# Mean capillary pressure in a square bump array

An underfill entering the gap between a die and a substrate wets two plates and the bumps that join them. The surface energy released by this wetting, divided by the volume filled, is the mean capillary pressure $\Delta P$.

## Premises and conventions

- **Geometry.** Two parallel plates are a distance $h$ apart. Circular cylinders of diameter $d$, the bumps, span the gap at right angles and stand on a square lattice of pitch $p>d$. The array has no side edges. The liquid advances along $x$, which is a lattice axis. A *lane* is a strip of width $p$ parallel to $x$.
- **Surfaces.** The solids are rigid, smooth and chemically uniform. Each has a single contact angle, measured through the liquid: $\theta_s$ on both plates and $\theta_b$ on the bumps. Young's relation $\gamma_{sg}-\gamma_{sl}=\gamma\cos\theta$ holds on each solid. Here $\gamma$ is the surface tension of the liquid, and $\gamma_{sg}$ and $\gamma_{sl}$ are the free energies per area of the dry and the wetted solid.
- **Fluids.** The liquid is incompressible, and its temperature and surface tension are constant. The model has no gravity, inertia, line tension or curing. The gas is vented at constant pressure, and none is trapped behind the front.
- **Signs and symbols.** Pressures are written with a capital $P$, since $p$ is the pitch. The local capillary pressure is $P_c=P_g-P_l$, the gas pressure minus the liquid pressure just behind the front. A positive $P_c$ draws liquid in from a supply held at the gas pressure. Angles in formulas are in radians.

## Problem 1. Pressure from surface energy

Write down the surface free energy $G$ of a partly filled gap and relate it to $P_c$. Apply the relation to a gap without bumps, and check it against the Young–Laplace law.

**Solution.** Wetting a unit area of solid replaces $\gamma_{sg}$ by $\gamma_{sl}$, which by Young's relation changes the free energy by $-\gamma\cos\theta$. Let $A_f$ be the area of the liquid–gas front, $A_s$ the wetted plate area and $A_b$ the wetted bump area. Up to a constant,

$$G=\gamma\,(A_f-A_s\cos\theta_s-A_b\cos\theta_b). \tag{1}$$

Let the liquid volume grow by $dV$ through equilibrium states. The liquid does work $P_l\,dV$ on the interfaces, and the interfaces do work $P_g\,dV$ on the gas. At constant temperature the net reversible work equals the change in free energy, so $dG=(P_l-P_g)\,dV$ and

$$P_c=-\frac{dG}{dV}. \tag{2}$$

Without bumps, a straight front of width $w$ keeps its shape as it advances by $dx$, so $A_f$ is constant. It wets an area $2w\,dx$ of the plates and fills a volume $wh\,dx$. Equations (1) and (2) give

$$P_c=\frac{2\gamma\cos\theta_s}{h}. \tag{3}$$

For the check, view the front from the side. It is a circular arc that meets both plates at $\theta_s$, so it subtends a half-angle $\pi/2-\theta_s$ at its centre. Its chord is $h=2r\cos\theta_s$, where the radius $r$ counts as positive when the liquid surface is concave. The curvature along the width is zero. The Young–Laplace law then gives $P_c=\gamma/r$, which is equation (3).

## Problem 2. The unit cell

Find the liquid volume, the plate area and the bump area of one completely filled cell of the array.

**Solution.** Take a square of side $p$ centred on one bump. The bump covers an area $\pi d^2/4$ of each plate and leaves $p^2-\pi d^2/4$ open. The cross-section is the same at every height, so the cell holds the liquid volume

$$V_c=h\left(p^2-\frac{\pi d^2}{4}\right). \tag{4}$$

The liquid touches the open part of both plates and the whole side wall of the bump:

$$A_{s,c}=2\left(p^2-\frac{\pi d^2}{4}\right),\qquad A_{b,c}=\pi d h. \tag{5}$$

The wetted areas per volume of liquid are therefore

$$\frac{A_{s,c}}{V_c}=\frac{2}{h},\qquad \frac{A_{b,c}}{V_c}=\frac{\pi d}{p^2-\pi d^2/4}. \tag{6}$$

The first ratio is independent of $d$ and $p$, because a bump removes plate area and liquid volume in the same proportion. The second is independent of $h$, because the side wall and the volume both grow in proportion to the gap.

## Problem 3. The mean capillary pressure

Suppose that the front is periodic: it is the same in every lane, and it recovers its shape after advancing by one pitch.

(a) Find the surface energy released per volume filled.

(b) Relate it to the volume average of $P_c$ when the liquid is fed in slowly at a prescribed rate.

**Solution.** (a) Compare one lane before and after an advance of one pitch. The later state is the earlier one shifted by $p$, with one completely filled cell inserted behind it. Whatever the shape of the front, the volume has thus grown by $V_c$, the wetted areas have grown by $A_{s,c}$ and $A_{b,c}$, and $A_f$ is unchanged. By equation (1) the energy released is

$$E_c=\gamma\,(A_{s,c}\cos\theta_s+A_{b,c}\cos\theta_b). \tag{7}$$

Divide by $V_c$ and use equation (6). The mean capillary pressure $\Delta P=E_c/V_c$ is

$$\boxed{\;\Delta P=\frac{2\gamma\cos\theta_s}{h}+\frac{\gamma\,\pi d\cos\theta_b}{p^2-\pi d^2/4}\;} \tag{8}$$

We call the first term the plate term $\Delta P_s$ and the second the bump term $\Delta P_b$. The plate term equals the pressure (3) of the gap without bumps. The bump term adds to it for $\theta_b<\pi/2$ and subtracts from it for $\theta_b>\pi/2$.

(b) Wherever the front moves through a continuous sequence of equilibrium shapes, equation (2) shows that $\int P_c\,dV$ equals the fall in $G$. The front may also jump from one shape to another at fixed volume, for instance on touching a bump. A spontaneous jump at fixed volume and temperature lowers $G$ by an amount $D_j\ge 0$, which is dissipated and adds nothing to $\int P_c\,dV$. The continuous stretches and the jumps together make up $E_c$, so

$$\langle P_c\rangle\equiv\frac{1}{V_c}\int_{\text{period}}P_c\,dV=\Delta P-\frac{1}{V_c}\sum_j D_j. \tag{9}$$

Thus $\Delta P$ equals the volume average of the local pressure on a path without jumps, and it is an upper bound on that average on a path with jumps.

## Problem 4. The meniscus between two bumps

Isolate the bump term by taking neutral plates, $\theta_s=\pi/2$. Find the local pressure of a meniscus that spans two neighbouring bumps of one row, first from its curvature and then from equation (2).

**Solution.** A front made of straight lines normal to the plates meets them at $\pi/2$, as required. Seen from above, such a front of constant curvature is a circular arc.

Put $a=d/2$ and place the bump centres at $x=0$, $y=\pm p/2$. Locate the contact points by an angle $\alpha$, which is $-\pi/2$ at the upstream pole of a bump, zero at the narrowest opening and $\pi/2$ at the downstream pole. The contact points lie at $x=a\sin\alpha$, $y=\pm b$, with the half-chord

$$b=\frac{p}{2}-a\cos\alpha.$$

At a contact point the bump wall is inclined by $\alpha$ to the $x$ axis, so the meniscus is inclined by $\theta_b+\alpha$. The angle between the arc and its chord is then

$$\psi=\frac{\pi}{2}-\theta_b-\alpha,$$

positive when the arc lags behind the chord. The signed radius is $r=b/\sin\psi$, and the Young–Laplace law gives

$$P_c(\alpha)=\frac{\gamma\sin\psi}{b}=\frac{2\gamma\cos(\theta_b+\alpha)}{p-d\cos\alpha}. \tag{10}$$

For the energy route, count the volume in the lane from the plane $x=-a$. It is the open volume up to the chord, less the circular segment between chord and arc:

$$\frac{V}{h}=pa(1+\sin\alpha)-a^2\left(\alpha+\frac{\pi}{2}+\sin\alpha\cos\alpha\right)-b^2\,\frac{\psi-\sin\psi\cos\psi}{\sin^2\psi}. \tag{11}$$

The arc has length $2b\psi/\sin\psi$, and each of the two bumps is wetted along a length $a(\alpha+\pi/2)$ within the lane. The neutral plates contribute nothing to equation (1), so

$$\frac{G}{\gamma h}=\frac{2b\psi}{\sin\psi}-2a\left(\alpha+\frac{\pi}{2}\right)\cos\theta_b. \tag{12}$$

At $\psi=0$ these expressions are read as limits. Differentiate them with $db/d\alpha=a\sin\alpha$ and $d\psi/d\alpha=-1$, and abbreviate $K=(\sin\psi-\psi\cos\psi)/\sin^2\psi$:

$$\frac{1}{h}\frac{dV}{d\alpha}=\frac{2b}{\sin\psi}\left[a\cos\alpha\sin\psi+a\sin\alpha\cos\psi-\frac{a\psi\sin\alpha}{\sin\psi}+bK\right],$$

$$-\frac{1}{\gamma h}\frac{dG}{d\alpha}=2\left[a\cos\theta_b-\frac{a\psi\sin\alpha}{\sin\psi}+bK\right].$$

The two brackets are equal, because $\cos\theta_b=\sin(\psi+\alpha)$. Their quotient gives $-dG/dV=\gamma\sin\psi/b$, in agreement with equation (10).

## Problem 5. One full period with neutral plates

Keep $\theta_s=\pi/2$, and take $0<\theta_b<\pi/2$ and $p\ge 2d$. Let $\alpha_1$ be the angle at which the volume (11) vanishes. Suppose that $\psi(\alpha_1)<\pi/2$ and that $V$ increases with $\alpha$ from $\alpha_1$ to $\pi/2$.

(a) Follow the front through one period, with all lanes in step, and recover the bump term.

(b) Decide whether a positive $\Delta P$ is enough to carry the front through a row when the supply is at the gas pressure.

**Solution.** (a) Under these premises $|\psi|<\pi/2$ on the whole path. The distance $b\,|\tan(\psi/2)|$ from the chord to the apex of the arc is then less than $p/2$. Since $p/2\le p-d$, an arc attached to one row cannot touch the next or the previous row. The period has four stages.

1. A flat front touches the upstream poles, with $V=0$ and $G=\gamma hp$. It is tangent to the bumps and does not meet them at $\theta_b$, so it jumps at fixed volume to the arc at $\alpha_1$. The energy dissipated is $D_1=\gamma hp-G(\alpha_1)$.
2. The contact points slide from $\alpha_1$ to $\pi/2$. By Problem 4, the integral $W=\int P_c\,dV$ over this stage is $G(\alpha_1)-G(\pi/2)$.
3. The arcs of neighbouring lanes meet at the downstream poles, where $b=p/2$ and $\psi=-\theta_b$. The front leaves the bumps and flattens at fixed volume. Its length per lane falls from $p\theta_b/\sin\theta_b$ to $p$, which dissipates $D_2=\gamma hp\,(\theta_b/\sin\theta_b-1)$.
4. The flat front travels to the next row with $P_c=0$ and constant $G$.

Equation (12) gives $G(\pi/2)=\gamma h\,(p\theta_b/\sin\theta_b-\pi d\cos\theta_b)$. In the sum of the three contributions, $G(\alpha_1)$ and the terms in $p$ cancel:

$$D_1+W+D_2=\gamma\,\pi dh\cos\theta_b. \tag{13}$$

Division by $V_c$ gives the bump term of equation (8). The volume average of the local pressure is $\langle P_c\rangle=W/V_c$, as equation (9) requires.

(b) It is not enough. Equation (10) changes sign at $\alpha_0=\pi/2-\theta_b$ and is negative from there to the downstream pole. Without inertia, a front fed at the gas pressure advances while $P_c>0$, so between neutral plates it comes to rest at $\alpha_0$ although $\Delta P>0$. A positive mean states that filling a whole cell lowers the free energy, whereas passing a given position depends on the local pressure there.

## Problem 6. How the geometry enters

Return to a general $\theta_s$ and write the bump term as the pressure of an equivalent plate gap $h_b$. Compare $h_b$ with the narrowest opening $p-d$. Then find the condition for $\Delta P>0$ and the pitch at which the two terms are equal.

**Solution.** Equation (8) can be written

$$\Delta P=2\gamma\left(\frac{\cos\theta_s}{h}+\frac{\cos\theta_b}{h_b}\right),\qquad h_b=\frac{2p^2}{\pi d}-\frac{d}{2}. \tag{14}$$

The length $h_b$ grows with $p$ and falls with $d$. For $\theta_b<\pi/2$, a finer pitch or a thicker bump therefore raises $\Delta P$. Multiplying $d$, $p$ and $h$ by a common factor divides $\Delta P$ by that factor.

Completing the square gives

$$h_b-(p-d)=\frac{(2p-\pi d/2)^2+\pi d^2\,(1-\pi/4)}{2\pi d}>0.$$

Replacing the bumps by flat walls a distance $p-d$ apart would thus overstate the magnitude of the bump term by the factor $h_b/(p-d)$.

By equation (14), the mean pressure is positive when

$$\cos\theta_b>-\frac{h_b}{h}\cos\theta_s. \tag{15}$$

If $h_b\cos\theta_s>h$, the right-hand side is below $-1$ and the condition holds for every bump angle.

For two acute contact angles, the terms are equal when $h_b=h\cos\theta_b/\cos\theta_s$. Solving for the pitch gives

$$p_*=\sqrt{\frac{\pi d^2}{4}+\frac{\pi dh}{2}\,\frac{\cos\theta_b}{\cos\theta_s}}. \tag{16}$$

The bump term is the larger one for $d<p<p_*$, and the plate term is the larger one for $p>p_*$.

## Problem 7. A microbump array

Microbumps of diameter 10 µm stand at a pitch of 20 µm in a gap of 15 µm. Take a model underfill with an assumed surface tension of 0.03 N/m and assumed contact angles of 30° on the plates and 40° on the bumps. The pressures and energies below belong to this model.

(a) Evaluate the cell geometry.

(b) Find the bump term, and split its energy as in Problem 5 for the case of neutral plates.

(c) Find the mean capillary pressure with the assumed plate angle.

(d) Find how it changes with the bump angle and the pitch.

**Solution.** (a) The open area of a cell is 321 µm², so equation (4) gives a liquid volume of 4820 µm³. By equation (5) the liquid wets 643 µm² of plate and 471 µm² of bump. The equivalent gap $h_b$ is 20.5 µm, which is 2.05 times the narrowest opening of 10 µm.

(b) Wetting one bump releases 10.8 pJ. Dividing by the cell volume gives a bump term $\Delta P_b$ of 2.25 kPa, whatever the plate angle.

For neutral plates, the volume (11) vanishes at an angle $\alpha_1$ of −27.4°, where $\psi$ is 77.4°. The volume increases from there to the downstream pole, and $p=2d$, so the premises of Problem 5 are met. The local pressure (10) is 4.60 kPa at the narrowest opening. It passes through zero at an angle $\alpha_0$ of 50° and is −1.93 kPa at the downstream pole. The energy divides as follows.

| Stage | Energy per cell (pJ) | Energy per cell volume (kPa) |
|---|---|---|
| Jump on touching the row, $D_1$ | 5.84 | 1.21 |
| Sliding along the bumps, $W$ | 4.21 | 0.873 |
| Jump on leaving the row, $D_2$ | 0.775 | 0.161 |
| Sum | 10.8 | 2.25 |

With neutral plates, the two jumps dissipate more than half of the energy released, and $\langle P_c\rangle$ is 0.873 kPa.

(c) With the plate angle of 30°, the plate term $\Delta P_s$ is 3.46 kPa. Adding the bump term as in equation (8) gives

**a mean capillary pressure $\Delta P$ of 5.71 kPa.**

This corresponds to an energy $E_c$ of 27.5 pJ released per cell. The bumps supply 39 % of it, and they raise the mean pressure to 1.65 times that of the same gap without bumps. By equation (9), the volume average of the local pressure during slow filling is at most 5.71 kPa.

(d) The product $h_b\cos\theta_s$ is 17.7 µm, which exceeds the gap. By condition (15) the mean pressure is therefore positive for every bump angle. It runs from 6.40 kPa at $\theta_b=0$ down to 0.532 kPa at $\theta_b=\pi$.

Changing the pitch at fixed diameter, gap and assumed contact angles leaves the plate term unchanged and gives these values.

| Pitch (µm) | $h_b$ (µm) | $\Delta P_b$ (kPa) | $\Delta P$ (kPa) |
|---|---|---|---|
| 15 | 9.32 | 4.93 | 8.39 |
| 20 | 20.5 | 2.25 | 5.71 |
| 30 | 52.3 | 0.879 | 4.34 |
| 40 | 96.9 | 0.475 | 3.94 |

Equation (16) puts the crossover pitch $p_*$ at 16.9 µm. The array at 20 µm pitch lies above it, so the plates supply the larger part of its mean capillary pressure of 5.71 kPa.

The plot below shows $\Delta P$ and its two terms from equation (8) against the pitch, for bumps of diameter 10 µm in a gap of 15 µm, with the assumed surface tension and contact angles held fixed. The plate term stays at 3.46 kPa, while the bump term rises steeply as the pitch shrinks and exceeds it below $p_*$. At coarse pitch the bump term falls roughly as $1/p^2$, and $\Delta P$ approaches the pressure of the gap without bumps.

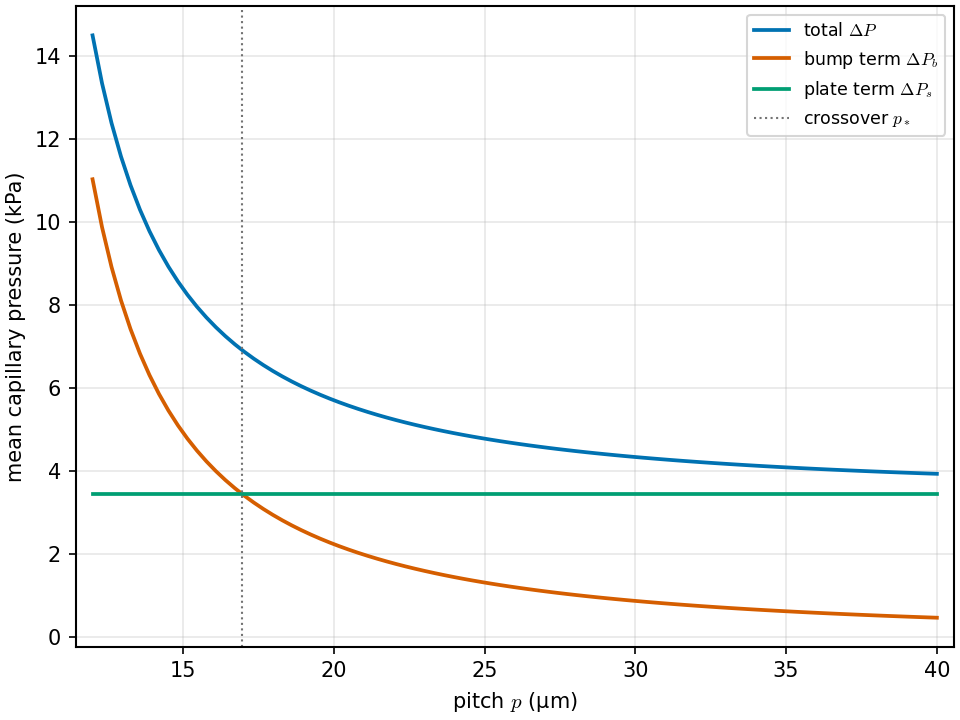

